\section*{Screening of mouth and floor potentials by the walls of a feature}

\textbf{Student:} A contact hole charges at its mouth and at its floor. Why should the potential at mid-depth not simply interpolate between the two?

\textbf{Lecturer:} Because the sidewall also fixes the potential, and in a hole deeper than it is wide the sidewall lies closer to the axis at mid-depth than the mouth and the floor do. Here are the premises.
\begin{itemize}
\item The fields are static, and the open volume of the feature holds no space charge.
\item The whole sidewall has one potential $\phi_w$.
\item The hole is a straight circular cylinder of radius $R$, and the potential is axisymmetric. The trench has parallel walls at $x=\pm w/2$, and nothing varies along its length.
\item The depth $z$ is measured from the mouth plane $z=0$ into the feature. The potential is bounded, and its values on the mouth plane are piecewise continuous.
\end{itemize}
We work with the disturbance $u=\phi-\phi_w$. Gauss's law without space charge gives
\begin{equation}
\nabla^2u=0 \ \text{inside},\qquad u=0\ \text{on the sidewall}.
\label{laplace}
\end{equation}

\textbf{Student:} I object to the second premise. Ions and electrons land at different depths, so a current must run along the wall.

\textbf{Lecturer:} Then take a connected, conducting sidewall polymer, and let the potential drop that this current causes along it be zero. That is the premise in terms of the film. I shall keep a varying wall potential in the algebra for one step, so that you see exactly where the premise acts.

\textbf{Student:} Fine. I expect you to write $u$ as a product of a function of $r$ and a function of $z$. But why should the true potential have that form?

\textbf{Lecturer:} I shall not assume that it does. I take an arbitrary solution and project it onto radial functions $\psi(r)$ that satisfy
\begin{equation}
\frac{d}{dr}\!\left(r\frac{d\psi}{dr}\right)=-k^2r\psi,\qquad \psi(R)=0,\qquad \psi(0)\ \text{finite}.
\label{radial}
\end{equation}
Multiply by $\psi$ and integrate by parts from $0$ to $R$. The boundary terms vanish, which leaves
\begin{equation}
\int_0^R r\left(\frac{d\psi}{dr}\right)^2dr=k^2\int_0^R r\psi^2\,dr .
\end{equation}
The left side is positive, since a constant $\psi$ with $\psi(R)=0$ would be zero everywhere. So $k^2>0$, and we take $k>0$. Equation (\ref{radial}) is Bessel's equation of order zero. Its second solution $Y_0(kr)$ diverges on the axis, so
\begin{equation}
\psi_n=J_0(k_nr),\qquad k_n=\frac{j_n}{R},\qquad J_0(j_n)=0,
\label{modes}
\end{equation}
where $j_1<j_2<\dots$ are the positive zeros of $J_0$. The first two are $j_1=2.405$ and $j_2=5.520$.

\textbf{Student:} And the projection?

\textbf{Lecturer:} Define
\begin{equation}
a_n(z)=\int_0^R u(r,z)\,J_0(k_nr)\,r\,dr .
\label{proj}
\end{equation}
For the moment let the wall carry $u(R,z)=g(z)$ with $g$ smooth. Away from the end planes $u$ is then smooth up to the wall, and we may differentiate under the integral. Laplace's equation replaces $r\,\partial_z^2u$ by $-\partial_r(r\,\partial_ru)$. Two integrations by parts give
\begin{equation}
\frac{d^2a_n}{dz^2}=-\Big[r\,\partial_ru\,J_0(k_nr)\Big]_0^R+\Big[r\,u\,\frac{d}{dr}J_0(k_nr)\Big]_0^R+k_n^2a_n .
\end{equation}
The first bracket vanishes because $J_0(k_nR)=0$ at the wall and $r=0$ on the axis. In the second we use $dJ_0(k_nr)/dr=-k_nJ_1(k_nr)$. Hence
\begin{equation}
\frac{d^2a_n}{dz^2}=k_n^2a_n-k_nR\,J_1(j_n)\,g(z).
\label{source}
\end{equation}

\textbf{Student:} So a wall whose potential varies with depth feeds every radial component locally, at that depth.

\textbf{Lecturer:} Yes, through the last term. With a common wall potential $g=0$, and the equation becomes
\begin{equation}
\frac{d^2a_n}{dz^2}=k_n^2a_n,\qquad a_n=C_ne^{-k_nz}+D_ne^{k_nz}.
\label{ode}
\end{equation}
First let the feature extend to $z\to\infty$. If $|u|\le M$, then $|J_0|\le1$ gives $|a_n|\le MR^2/2$ at every depth. A growing exponential would violate this bound, so $D_n=0$. With the mouth disturbance $u(r,0)=f(r)$ we get
\begin{equation}
a_n(z)=A_ne^{-k_nz},\qquad A_n=\int_0^Rf(r)J_0(k_nr)\,r\,dr .
\end{equation}

\textbf{Student:} That is a list of integrals. I want the potential at a point.

\textbf{Lecturer:} By the Sturm--Liouville theorem the functions (\ref{modes}) are orthogonal and complete on $0<r<R$ with weight $r$. Their norm is
\begin{equation}
\int_0^RJ_0(k_nr)^2\,r\,dr=\frac{R^2}{2}J_1(j_n)^2 .
\end{equation}
Dividing each projection by the norm gives
\begin{equation}
u(r,z)=\sum_{n=1}^{\infty}c_nJ_0(k_nr)\,e^{-k_nz},\qquad c_n=\frac{2A_n}{R^2J_1(j_n)^2}.
\label{series}
\end{equation}

\textbf{Student:} Completeness gives convergence in the mean. You have not shown that the sum is right at every point.

\textbf{Lecturer:} The bound on $A_n$ gives $|c_n|\le M/J_1(j_n)^2$. The asymptotic form of the Bessel functions gives $J_1(j_n)^2\simeq2/(\pi j_n)$ for large $n$, and $j_n$ grows linearly with $n$. So $|c_n|$ grows no faster than linearly, while $e^{-k_nz}$ falls exponentially with $n$. For $z\ge z_0>0$ the series converges uniformly to a continuous function. That function equals the continuous $u$ in the mean, and therefore at every point.

\textbf{Student:} There are still infinitely many decay rates. Why may I speak of one?

\textbf{Lecturer:} Separate the first term and use $|J_0|\le1$ in the rest. For $z\ge z_0>0$,
\begin{equation}
\left|e^{k_1z}u-c_1J_0(k_1r)\right|\le e^{-(k_2-k_1)(z-z_0)}\sum_{n=2}^{\infty}|c_n|e^{-(k_n-k_1)z_0}.
\label{remainder}
\end{equation}
The sum on the right is a finite number independent of $z$, and its prefactor tends to zero. If $c_1\ne0$, it follows that
\begin{equation}
u(r,z)\simeq c_1J_0\!\left(\frac{j_1r}{R}\right)e^{-j_1z/R}\qquad(z\to\infty).
\label{hole}
\end{equation}

\textbf{Student:} You slipped in a condition. What if $c_1=0$?

\textbf{Lecturer:} Then the first term with a nonzero coefficient sets the rate. A mouth disturbance proportional to $J_0(j_2r/R)$, for instance, decays as $e^{-j_2z/R}$. A disturbance of one sign over the mouth cannot escape the slowest rate: $J_0(j_1r/R)$ is positive for $r<R$, so the integral $A_1$ has the sign of $f$ and is not zero.

\textbf{Student:} Take the simplest case, a uniform offset $V$ over the mouth.

\textbf{Lecturer:} Since $d[rJ_1(kr)]/dr=kr\,J_0(kr)$, we have $A_n=VR^2J_1(j_n)/j_n$, and so
\begin{equation}
c_n=\frac{2V}{j_nJ_1(j_n)} .
\label{uniform}
\end{equation}
The first coefficient is $c_1=1.602\,V$.

\textbf{Student:} That exceeds $V$. How can part of the potential be larger than the potential imposed?

\textbf{Lecturer:} The coefficient belongs to one term. Near the mouth the other terms, whose coefficients alternate in sign with $J_1(j_n)$, combine with it. Far from the mouth the first term governs, and there its exponential has made it small.

\textbf{Student:} With no mobile charge in the hole, what does the screening?

\textbf{Lecturer:} Charge on the wall. The normal pointing from the wall into the hole is $-\hat{r}$, so the surface charge density on the conductor is $\sigma=\varepsilon_0\,\partial_ru$ at $r=R$. From (\ref{hole}),
\begin{equation}
\sigma\simeq-\varepsilon_0\frac{j_1}{R}\,c_1J_1(j_1)\,e^{-j_1z/R}.
\end{equation}
Since $J_1(j_1)>0$, this charge has the sign opposite to $c_1$. It opposes the disturbance and dies out with it.

\textbf{Student:} Does a trench follow the same rule with $R$ replaced by $w/2$?

\textbf{Lecturer:} The method carries over, but the number changes, because the cross-section has different eigenfunctions. For a disturbance even in $x$, project onto $\cos(q_nx)$ with
\begin{equation}
q_n=\frac{(2n-1)\pi}{w},\qquad b_n(z)=\int_{-w/2}^{w/2}u(x,z)\cos(q_nx)\,dx .
\end{equation}
Laplace's equation is now $\partial_z^2u=-\partial_x^2u$. Both $u$ and $\cos(q_nx)$ vanish at the walls, so two integrations by parts leave
\begin{equation}
\frac{d^2b_n}{dz^2}=q_n^2b_n,\qquad b_n(z)=b_n(0)\,e^{-q_nz},
\end{equation}
where boundedness again removes the growing solution. These cosines are complete for even functions on the interval, and each has norm $w/2$. Therefore
\begin{equation}
u(x,z)=\sum_{n=1}^{\infty}d_n\cos(q_nx)\,e^{-q_nz},\qquad d_n=\frac{2}{w}\,b_n(0).
\label{trenchseries}
\end{equation}
Here $|d_n|\le2M$, and the argument of (\ref{remainder}) applies with $q_n$ in place of $k_n$. For $d_1\ne0$,
\begin{equation}
u(x,z)\simeq d_1\cos\!\left(\frac{\pi x}{w}\right)e^{-\pi z/w}\qquad(z\to\infty).
\label{trench}
\end{equation}

\textbf{Student:} And if one side of the mouth charges more than the other?

\textbf{Lecturer:} Split the disturbance into even and odd parts. The odd part expands in $\sin(2n\pi x/w)$, which vanishes at both walls, and the same projection gives the rates $2n\pi/w$. Its slowest term decays as $e^{-2\pi z/w}$, twice the rate of the slowest even term.

\textbf{Student:} I would trust the trench result more if I could see a sum carried out.

\textbf{Lecturer:} Take a uniform offset $V$ again. Then
\begin{equation}
d_n=\frac{4}{\pi}\,\frac{(-1)^{n-1}}{2n-1}\,V.
\end{equation}
Set $\zeta=e^{-\pi z/w+i\pi x/w}$, so that $|\zeta|<1$ for $z>0$. The series (\ref{trenchseries}) is then $\frac{4}{\pi}V$ times the real part of the Taylor series of $\arctan\zeta$. The addition formula gives
\begin{equation}
2\,\mathrm{Re}\arctan\zeta=\arctan\frac{\zeta+\zeta^*}{1-|\zeta|^2},
\end{equation}
and the potential becomes
\begin{equation}
u(x,z)=\frac{2V}{\pi}\arctan\frac{\cos(\pi x/w)}{\sinh(\pi z/w)} .
\label{closed}
\end{equation}
At the walls the cosine vanishes and $u=0$. As $z\to0$ between the walls, the arctangent tends to $\pi/2$ and $u\to V$. For large $z$ we have $\sinh(\pi z/w)\simeq e^{\pi z/w}/2$, which gives $u\simeq\frac{4}{\pi}V\cos(\pi x/w)\,e^{-\pi z/w}$. This is (\ref{trench}) with $d_1=\frac{4}{\pi}V$.

\textbf{Student:} Which geometry screens better at the same opening?

\textbf{Lecturer:} Let the hole diameter equal the trench width, $2R=w$. The decay lengths are
\begin{equation}
\ell_{\rm hole}=\frac{R}{j_1}=\frac{w}{2j_1},\qquad \ell_{\rm trench}=\frac{w}{\pi}.
\end{equation}
Because $2j_1>\pi$, the hole has the shorter one. Its wall surrounds the axis, whereas the trench is open along its length.

\textbf{Student:} So far your feature has no floor. Mine does, and it charges too.

\textbf{Lecturer:} Put the floor at $z=H$ and prescribe $u(r,H)=p(r)$ there, bounded and piecewise continuous. Equation (\ref{ode}) still holds between the ends, but now both exponentials are allowed. Let $B_n$ be the projection of $p$, formed as $A_n$ was from $f$. Matching both ends gives
\begin{equation}
a_n(z)=\frac{A_n\sinh[k_n(H-z)]+B_n\sinh(k_nz)}{\sinh(k_nH)} .
\label{twoends}
\end{equation}
At $z=0$ this equals $A_n$, and at $z=H$ it equals $B_n$.

\textbf{Student:} Those are hyperbolic sines. Where did the exponential screening go?

\textbf{Lecturer:} Factor the mouth part:
\begin{equation}
\frac{\sinh[k_n(H-z)]}{\sinh(k_nH)}=e^{-k_nz}\,\frac{1-e^{-2k_n(H-z)}}{1-e^{-2k_nH}} .
\label{factor}
\end{equation}
The last fraction tends to one when $k_n(H-z)$ becomes large. The floor part follows by exchanging $z$ and $H-z$, so it decays as $e^{-k_n(H-z)}$ upward from the floor. When both distances are large compared with $R$, uniform offsets $V_m$ at the mouth and $V_f$ at the floor give on the axis
\begin{equation}
u(0,z)\simeq\frac{2}{j_1J_1(j_1)}\left[V_me^{-j_1z/R}+V_fe^{-j_1(H-z)/R}\right].
\label{axis}
\end{equation}

\textbf{Student:} Then the middle of a deep hole is at zero potential?

\textbf{Lecturer:} It is at the wall potential. What decays is $u=\phi-\phi_w$, so $\phi$ tends to $\phi_w$, whatever value the polymer has taken.

\textbf{Student:} And a uniform floor offset makes the potential jump where floor meets wall. Is that allowed?

\textbf{Lecturer:} It idealises an insulating gap of zero width at the rim. The potential stays bounded, and the projections involve only integrals over the floor, so the jump does no harm to (\ref{twoends}). The same holds at the mouth.

\textbf{Student:} Then give me numbers for a contact hole 30 nm in diameter with a conducting sidewall polymer.

\textbf{Lecturer:} The radius is $R=15$ nm, and the decay length is $R/j_1=6.24$ nm. For a model hole I assume a depth of 90 nm, a wall potential of 8 V, a uniform mouth potential of 3 V and a uniform floor potential of 18 V. The offsets from the wall are then $V_m=-5$ V and $V_f=10$ V. Consider the point on the axis one diameter below the mouth, $z=2R$.

In (\ref{axis}) the mouth contributes −65.3 mV and the floor 1.06 mV, together −64.2 mV. The first four terms of the series with both ends, built from (\ref{twoends}), give −64.1 mV. The potential at this point is therefore 7.936 V, against 8 V on the wall.

\textbf{Student:} And straight interpolation between mouth and floor would have given 8 V.

\textbf{Lecturer:} That line leaves out the sidewall. In this model hole, one diameter of conducting wall reduces the mouth offset on the axis to 1.31 percent of its imposed value.

The plot below shows the potential on the axis of this hole, 30 nm wide and 90 nm deep, together with the straight interpolation, for 3 V at the mouth, 8 V on the wall and 18 V at the floor. The axis potential changes mainly near the two ends and stays close to the wall potential in between. The straight line merely crosses the wall potential at $z=2R$, and at mid-depth it has already risen to 10.5 V.

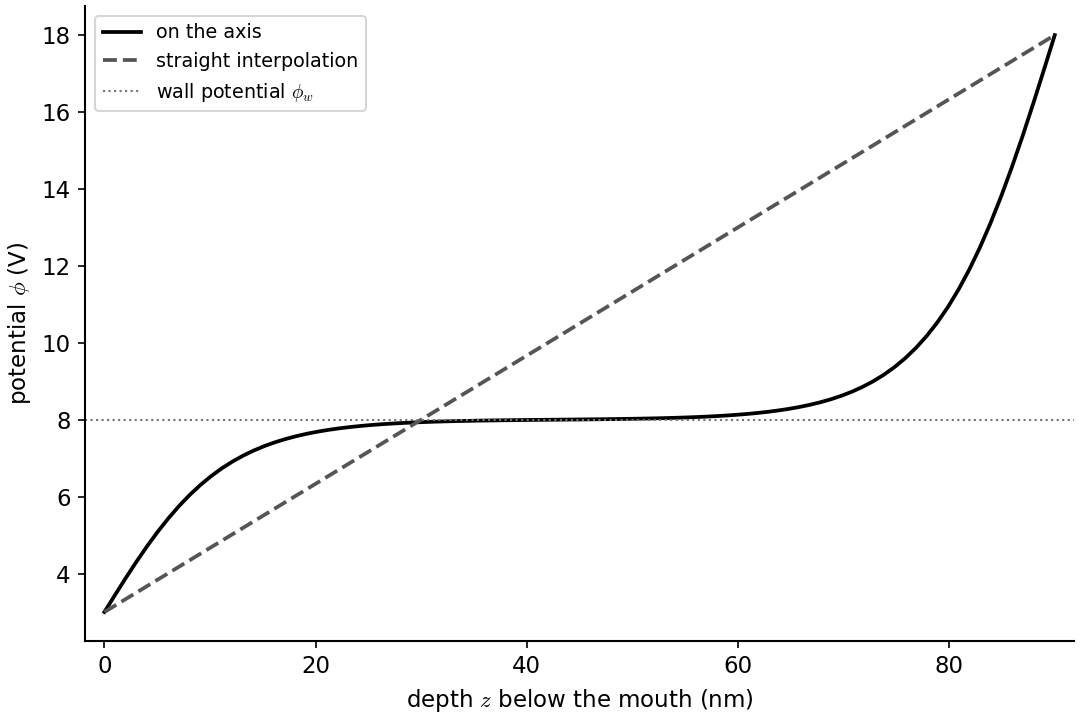

